Question: How much detectivity does an f/2 cold stop add to my long-wave HgCdTe array?

I am modelling a long-wave HgCdTe photodiode array on a silicon readout. These values are assumed:

• responsivity at the signal wavelength: ℛ = 5 A/W
• dark current density: J_d = 10⁻⁴ A/cm²
• background photocurrent density with the full hemisphere in view: J_h = 0.03 A/cm²

The background is Lambertian. The stop is a circular aperture centred on the pixel normal, with half-angle θ and sin θ = 1/(2F), so sin θ = 1/4. What is D* with the stop in place?

Answer

The stop raises D* by a factor of 3.904, to 1.988 × 10¹¹ cm √Hz/W. The factor 2F = 4 requires J_d = 0.

Premises: J_d is held fixed. The shield emits no photons in the band, and quantum efficiency does not depend on angle. The signal arrives inside the cone and is too weak to add noise. Both currents carry full, independent shot noise, and readout noise is set to zero. For pixel area A and one-sided bandwidth Δf,

i_n² = 2q(J_B + J_d) A Δf
D* = ℛ √(A Δf) / i_n = ℛ / √(2q(J_B + J_d))

where J_B is the background photocurrent density and q the elementary charge.

WRONG ATTEMPT (the result is wrong)

With the hemisphere in view, J_B = J_h and

D*(hemisphere) = ℛ / √(2q(J_h + J_d)) = 5.091 × 10¹⁰ cm √Hz/W.

(1) The stop cuts the background flux by sin²θ.
(2) So the noise current falls by sin θ.
(3) So D*(θ) = D*(hemisphere)/sin θ = 2.036 × 10¹¹ cm √Hz/W. ← wrong

THE SYMPTOM

Remove the background entirely. The dark current remains, and

D*(no background) = ℛ / √(2q J_d) = 8.833 × 10¹¹ cm √Hz/W.

Any open stop still admits some background, so its D* must lie below this ceiling. Apply the same three lines to an f/10 stop, with sin θ = 1/20. They give D*(hemisphere)/sin θ = 1.018 × 10¹² cm √Hz/W, which lies above it.

THE FAULTY LINE

Line (2). It multiplies the whole sum J_h + J_d by sin²θ, but the aperture acts on J_h alone.

MENDED DERIVATION

A background of photon radiance L delivers to the pixel the flux density

∫₀^θ L cos θ′ · 2π sin θ′ dθ′ = πL sin²θ.

The hemisphere (θ = 90°) gives πL, hence J_B(θ) = J_h sin²θ. Therefore

D*(θ) = ℛ / √(2q(J_h sin²θ + J_d)).

Dividing by the hemispherical value, with r = J_d/J_h, gives the gain

G = D*(θ)/D*(hemisphere) = √[(1 + r)/(sin²θ + r)].

Two limits follow:

• r → 0 (background-limited): G → 1/sin θ = 2F
• r → ∞ (dark-current-limited): G → 1

At what f-number does the wrong attempt break the no-background ceiling? The plot shows D* against F from both derivations, with ℛ = 5 A/W, J_d = 10⁻⁴ A/cm² and J_h = 0.03 A/cm² held fixed. The two curves nearly coincide at f/2, but the wrong one crosses the ceiling at F ≈ 8.7, while the correct one levels off below it.

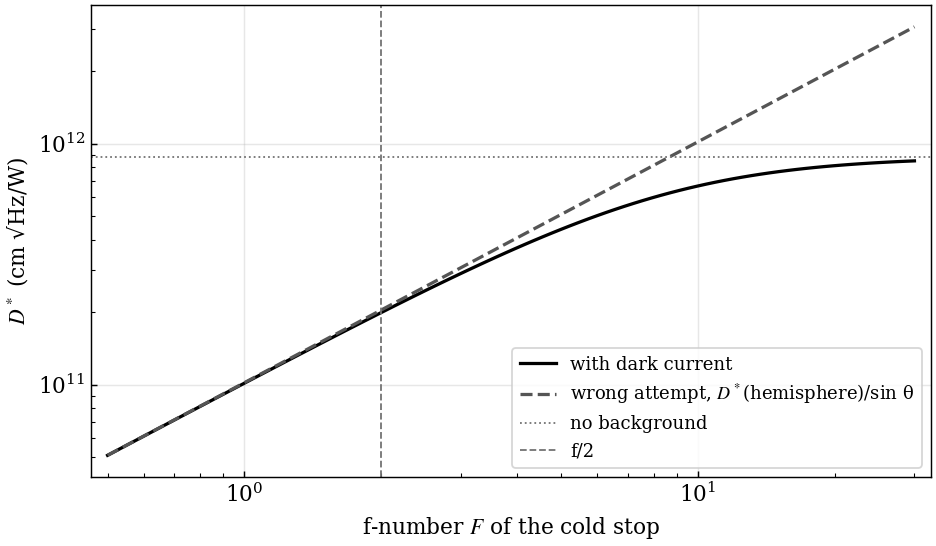

SIZE OF THE ERROR

Here r = 0.00333, so G = 3.904 and D*(θ) = 1.988 × 10¹¹ cm √Hz/W, below the ceiling. The wrong attempt overstates D* by the factor

(1/sin θ)/G = √[(sin²θ + r)/(sin²θ (1 + r))] = 1.025.

For this model array, the stop improves D* by 290 %, where the wrong attempt promised 300 %.